# Rainbow angle and Airy maximum: margin comments on Li⁺ + CH₄

**Beside the whole attempt.** The attempt below is wrong. It extracts a well depth from a rainbow pattern by taking the principal peak, the Airy maximum, for the classical rainbow angle, and the well it returns is too shallow.

**At "central potential".** The scattering is elastic and nonrelativistic. The energy $E$ and the scattering angle $\theta$ refer to the centre-of-mass frame, $\mu$ is the reduced mass, $k=\sqrt{2\mu E}/\hbar$ the wave number and $b$ the impact parameter. The deflection $\chi(b)$ is positive for repulsion. No path that counts is deflected by more than $\pi$, so $\theta=|\chi|$. Angles in formulas are in radians.

The spherical average of the Li⁺–CH₄ interaction is represented by the model

$$V(r)=\frac{\varepsilon}{2}\left[\left(\frac{r_m}{r}\right)^{12}-3\left(\frac{r_m}{r}\right)^{4}\right].\tag{1}$$

It has its minimum $-\varepsilon$ at $r_m$, and its tail has the $r^{-4}$ form of the attraction between a charge and the dipole it induces. We assume $\varepsilon$ = 0.5 eV and $r_m$ = 0.22 nm, so the angles and depths below belong to the model. The masses are taken as 7 amu for ⁷Li⁺, 6 amu for ⁶Li⁺ and 16 amu for CH₄, with the same potential for both isotopes.

**At "the observed peak".** The quantity whose peak is read is

$$I(\theta)=\sin\theta\,\frac{d\sigma}{d\Omega},$$

taken for the attractive part of the scattering, $\chi<0$. The peak positions $\theta_p$ used as readings are synthetic: they are the principal maxima of the wave pattern (9), derived below, for the assumed parameters. A correct analysis must therefore return the assumed $\varepsilon$.

## The wrong attempt

**At "high energy".** Take $|V|\ll E$ along the path and work to first order in $V/E$. The path is then a straight line, $r^2=b^2+x^2$, travelled at constant speed $v$, and the deflection is the transverse impulse divided by $\mu v$. With the time element $dx/v$ and $\mu v^2=2E$,

$$\chi(b)=-\frac{1}{2E}\int_{-\infty}^{\infty}V'(r)\,\frac{b}{r}\,dx .\tag{2}$$

For a term $Cr^{-n}$, the substitution $x=b\tan\psi$ gives

$$\chi=\frac{K_nC}{Eb^n},\qquad K_n=n\int_0^{\pi/2}\cos^n\psi\,d\psi ,$$

with $K_4=3\pi/4$, $K_6=15\pi/16$ and $K_{12}=693\pi/512$. For the potential (1),

$$\chi=\frac{\varepsilon}{2E}\left[K_{12}\left(\frac{r_m}{b}\right)^{12}-3K_4\left(\frac{r_m}{b}\right)^{4}\right].$$

**At "the deflection has an extremum".** Setting $d\chi/db=0$ gives $(b_r/r_m)^8=K_{12}/K_4=231/128$, so $b_r$ = 0.237 nm. The classical rainbow angle is defined as $\theta_r=|\chi(b_r)|$. With $y=b/b_r$,

$$\chi=-\frac{\theta_r}{2}\left(3y^{-4}-y^{-12}\right),\qquad \theta_r=c\,\frac{\varepsilon}{E},\qquad c=\frac{3\pi}{4}\sqrt{\frac{128}{231}},\tag{3}$$

and $c$ = 1.754. The second derivative of $|\chi|$ with respect to $y$ is $-48\theta_r$ at $y=1$. To second order about the extremum, therefore,

$$|\chi|=\theta_r-q\,(b-b_r)^2,\qquad q=\frac{24\,\theta_r}{b_r^2}.\tag{4}$$

**At "the coefficient".** The value of $c$ depends on the shape of the potential. For the Lennard-Jones form $4\varepsilon[(\sigma_0/r)^{12}-(\sigma_0/r)^6]$ the same steps give $(b_r/\sigma_0)^6=2K_{12}/K_6=231/80$ and $\theta_r=(50\pi/77)\,\varepsilon/E$. That is $b_r$ = 1.19 $\sigma_0$ and $\theta_r$ = 2.04 $\varepsilon/E$, with $q=36\,\theta_r/b_r^2$. The attempt uses the coefficient that belongs to (1).

**At the inference (wrong).** For ⁷Li⁺ at $E$ = 5 eV the peak lies at $\theta_p$ = 7.71°. The attempt runs as follows.

- (W1) The classical cross section is proportional to $1/|d\chi/db|$, so it diverges at $\theta_r=c\varepsilon/E$.
- (W2) The observed peak is that divergence, rounded off where it stands, so $\theta_r=\theta_p$.
- (W3) The well depth is therefore $\varepsilon_{\rm app}=E\theta_p/c$ = 0.384 eV. **This answer is wrong.**

## The symptom

**At "repeat the measurement".** A well depth is a parameter of $V(r)$ and must come out the same for each energy and each isotope. Line (W3) fails this test, and the failure can be seen without knowing the true depth.

| Ion | $E$ (eV) | $\theta_p$ (degrees) | $\varepsilon_{\rm app}$ (eV), wrong |
|---|---|---|---|
| ⁷Li⁺ | 5 | 7.71 | 0.384 |
| ⁷Li⁺ | 10 | 3.55 | 0.353 |
| ⁶Li⁺ | 5 | 7.62 | 0.379 |

The apparent depth falls when the energy rises, and it falls when the ion is made lighter.

**At "could a better classical calculation help?".** The isotope shift rules this out. To all orders in $V/E$ the classical deflection is

$$\chi=\pi-2b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-b^2/r^2-V(r)/E}},$$

where $r_0$ is the outermost turning point. The mass does not appear. At equal centre-of-mass energy, two isotopes in the same potential have the same $\theta_r$, whatever the shape of that potential. The first and third rows have the same $E$ and different $\theta_p$, so $\theta_p$ cannot be $\theta_r$. The mass enters the wave problem through $k$, which points to interference.

## The faulty line

**At (W2).** Line (W1) is a correct statement of classical mechanics, and (W3) is arithmetic on (W2). The fault is the equation $\theta_r=\theta_p$. The classical divergence comes from the vanishing of $d\chi/db$ at $b_r$, where two paths merge. In wave mechanics the amplitudes are summed over impact parameters, and nothing in the attempt shows that the resulting maximum stays at the angle where the paths merge. Its position has to be calculated.

## The mended derivation

**At "two branches".** Particles in a ring of area $2\pi b\,|db|$ go into the solid angle $2\pi\sin\theta\,|d\theta|$. Each impact parameter $b_j$ that scatters to $\theta$ thus adds $b_j/|d\chi/db|_{b_j}$ to $I$. On the bright side, $\theta<\theta_r$, equation (4) has two solutions,

$$b_\pm=b_r\pm\sqrt{\frac{\theta_r-\theta}{q}},\qquad \left|\frac{d\chi}{db}\right|_{b_\pm}=2\sqrt{q(\theta_r-\theta)} .$$

The slopes have equal magnitude and $b_++b_-=2b_r$, so the factors of 2 cancel:

$$I_{\rm cl}=\frac{b_r}{\sqrt{q(\theta_r-\theta)}},\qquad \frac{d\sigma}{d\Omega}\simeq\frac{b_r}{\sin\theta_r\,\sqrt{q(\theta_r-\theta)}} .\tag{5}$$

The second form replaces $\sin\theta$ by its value at $\theta_r$, as is correct to leading order in $\theta_r-\theta$.

**At "nothing on the dark side".** For $\theta>\theta_r$, equation (4) has no real solution and these two branches contribute nothing. The statement concerns the attractive branches. By (3), $\chi$ is positive and monotonic for $y<3^{-1/8}$, so a third, repulsive path reaches angles on both sides of $\theta_r$. Its slope is nonzero and its contribution is smooth there. It is the part excluded from $I$.

**At "infinite cross section".** The singularity is integrable. The cross section within an angle $w$ of the edge is

$$2\pi\int_{\theta_r-w}^{\theta_r}I_{\rm cl}\,d\theta=4\pi b_r\sqrt{w/q},$$

which equals the area $\pi(b_+^2-b_-^2)$ of the ring that feeds this interval.

**At "add amplitudes".** Start from the partial-wave series with phase shifts $\delta_l$,

$$f(\theta)=\frac{1}{2ik}\sum_l(2l+1)\left(e^{2i\delta_l}-1\right)P_l(\cos\theta).$$

The term $-1$ contributes nothing away from the forward direction. Put $\lambda=l+\tfrac12=kb$, and take three premises: many partial waves contribute, so that the sum becomes an integral; the phase shifts obey the semiclassical relation $d(2\delta)/d\lambda=\chi$; and $\lambda\sin\theta\gg1$, so that

$$P_l(\cos\theta)\simeq\frac{e^{i(\lambda\theta-\pi/4)}+e^{-i(\lambda\theta-\pi/4)}}{\sqrt{2\pi\lambda\sin\theta}} .$$

The first exponential produces the phase $\varphi=2\delta+\lambda\theta$, which is stationary where $\chi=-\theta$. It therefore carries the attractive branches, while the second carries the repulsive one. Keeping the first in $d\sigma/d\Omega=|f|^2$ gives

$$I=\frac{k}{2\pi}\left|\int_0^\infty\sqrt b\;e^{i\varphi(b)}\,db\right|^2,\qquad \frac{d\varphi}{db}=k\,(\chi+\theta).\tag{6}$$

The upper limit is understood with a factor $e^{-\eta b}$ and $\eta\to0^+$.

**At "this is an Airy integral".** With $s=b-b_r$, the parabola (4) reads $\chi=-\theta_r+qs^2$, and so

$$\varphi=\varphi(b_r)+k\left[(\theta-\theta_r)\,s+\tfrac13qs^3\right].\tag{7}$$

The substitution $s=(kq)^{-1/3}p$ turns the varying part into $zp+p^3/3$, where

$$z=\frac{\theta-\theta_r}{\Delta},\qquad \Delta=\left(\frac{q}{k^2}\right)^{1/3}.\tag{8}$$

Two further premises enter here: the parabola holds across the contributing range of $s$, whose scale is $(kq)^{-1/3}$, and $\sqrt b$ may be replaced there by $\sqrt{b_r}$. Extend the limits to infinity and use $\int_{-\infty}^{\infty}e^{i(zp+p^3/3)}dp=2\pi\,\mathrm{Ai}(z)$. Since $k^{1/3}q^{-2/3}=(q\Delta)^{-1/2}$,

$$I(\theta)=\frac{2\pi b_r}{\sqrt{q\Delta}}\;\mathrm{Ai}^2\!\left(\frac{\theta-\theta_r}{\Delta}\right).\tag{9}$$

**At "the classical limit".** For $\xi=-z\gg1$,

$$\mathrm{Ai}^2(-\xi)\simeq\frac{1}{\pi\sqrt\xi}\,\sin^2\!\left(\tfrac23\xi^{3/2}+\tfrac\pi4\right).$$

Replacing $\sin^2$ by its mean $\tfrac12$ turns (9) into (5), prefactor included. The classical law is thus an average over fringes. By (7), the phases at the two stationary points differ by $\tfrac43\xi^{3/2}$. This difference vanishes at $\theta_r$, so the averaging that yields (5) cannot be carried out at the very angle where (5) diverges.

**At "where the peak is".** For $z\ge0$ the function $\mathrm{Ai}(z)$ is positive and decreasing, so (9) has no maximum at $\theta_r$ or beyond it. The principal maximum lies at the first zero of $\mathrm{Ai}'$, at $z=-a$ with $a$ = 1.019. The mended form of (W2) is

$$\boxed{\;\theta_r=\theta_p+a\left(\frac{q}{k^2}\right)^{1/3}\;}\tag{10}$$

The classical angle lies on the large-angle flank of the peak, where $I$ has dropped to the fraction $\mathrm{Ai}^2(0)/\mathrm{Ai}^2(-a)$ = 0.439 of its maximum. The single scale $\Delta$ sets both the width of the peak and its displacement. A narrower peak is therefore displaced by the same fraction of its own width.

How far from the classical divergence does the wave pattern put its peak? The plot compares the Airy pattern (9) with the classical law (5), cut off at twice the height of the Airy maximum, for ⁷Li⁺ at $E$ = 5 eV with the assumed $\varepsilon$ and $r_m$. The classical curve diverges at $\theta_r$ = 10.05°, where the wave pattern is already falling towards the dark side, while the peak that (W2) takes for this divergence stands at $\theta_p$ = 7.71°.

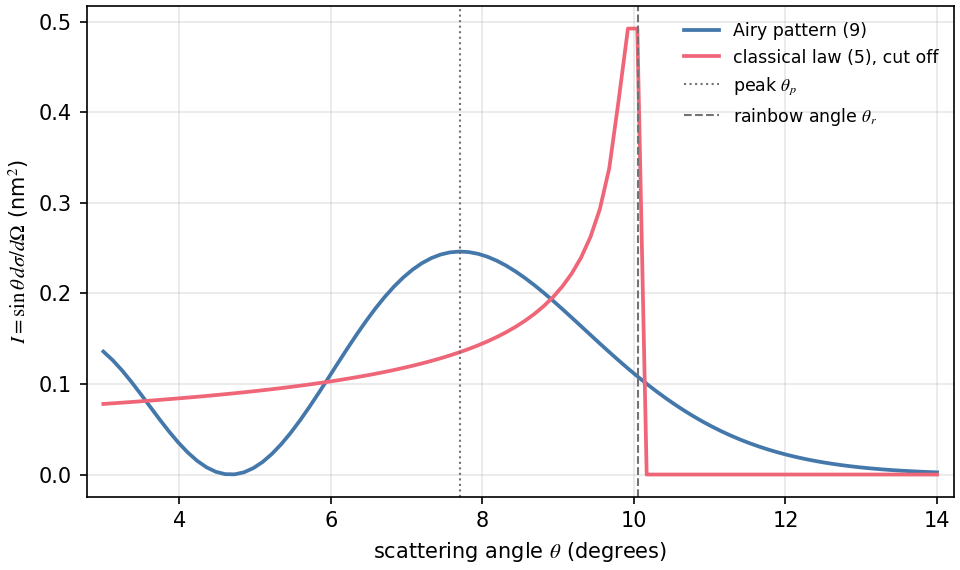

## The size of the error

**At "how far off".** Define $N=kb_r\theta_r$. Equations (4) and (8) give $\Delta/\theta_r=(24/N^2)^{1/3}$. The wrong angle and the wrong depth are then too small by the same fraction,

$$1-\frac{\theta_p}{\theta_r}=1-\frac{\varepsilon_{\rm app}}{\varepsilon}=a\left(\frac{24}{N^2}\right)^{1/3}=a\left(\frac{12\,\hbar^2E}{\mu\,b_r^2\,c^2\varepsilon^2}\right)^{1/3}.\tag{11}$$

| Ion | $E$ (eV) | $N$ | $\theta_r$ (degrees) | $\theta_r-\theta_p$ (degrees) | Deficit (%) |
|---|---|---|---|---|---|
| ⁷Li⁺ | 5 | 44.8 | 10.05 | 2.34 | 23.3 |
| ⁷Li⁺ | 10 | 31.7 | 5.02 | 1.47 | 29.3 |
| ⁶Li⁺ | 5 | 42.4 | 10.05 | 2.43 | 24.2 |

The factor $(E/\mu)^{1/3}$ accounts for both symptoms. Raising the energy shortens the wavelength and yet increases the relative error, because $\Delta$ falls as $E^{-2/3}$ while $\theta_r$ falls as $E^{-1}$. In the first row $kb_r$ = 256, but the parameter that controls the error is the smaller number $N$.

**At "recover the depth".** By (11), $\varepsilon-\varepsilon_{\rm app}$ is proportional to $E^{1/3}$ for a given isotope. Two energies therefore eliminate the unknown $b_r$. With $\rho=(E_2/E_1)^{1/3}$,

$$\varepsilon=\frac{\rho\,\varepsilon_{\rm app}(E_1)-\varepsilon_{\rm app}(E_2)}{\rho-1}.$$

The two ⁷Li⁺ readings give 0.500 eV, the depth from which they were generated.

**At "is the shift an artefact of the parabola?".** The last two premises can be dropped by inserting the whole deflection function (3) into (6) and keeping $\sqrt b$. Up to a constant the phase is

$$\varphi=N\left[\frac{y^{-3}}{2}-\frac{y^{-11}}{22}+\frac{\theta}{\theta_r}\,y\right].$$

Deform the path of integration into the upper half-plane, onto the arc $y=1+u+iu^2$ with $-\tfrac14\le u\le1$. For angles near the peak, the modulus of $\sqrt y\,e^{i\varphi}$ at the ends of this arc is below $10^{-8}$. Numerical integration for ⁷Li⁺ at 5 eV, with quadratic interpolation of $I$ through three points centred on $\theta/\theta_r$ = 0.735 and spaced by 0.01, places the maximum at $\theta/\theta_r$ = 0.736. The peak again lies on the bright side, and somewhat farther from $\theta_r$ than (10) puts it.

For this model, with the deflection taken to first order in $V/E$, reading the peak as the classical rainbow angle thus underestimates the well depth for ⁷Li⁺ at 5 eV by 23.3 % for the Airy pattern (9), and by 26.4 % for the unexpanded integral (6).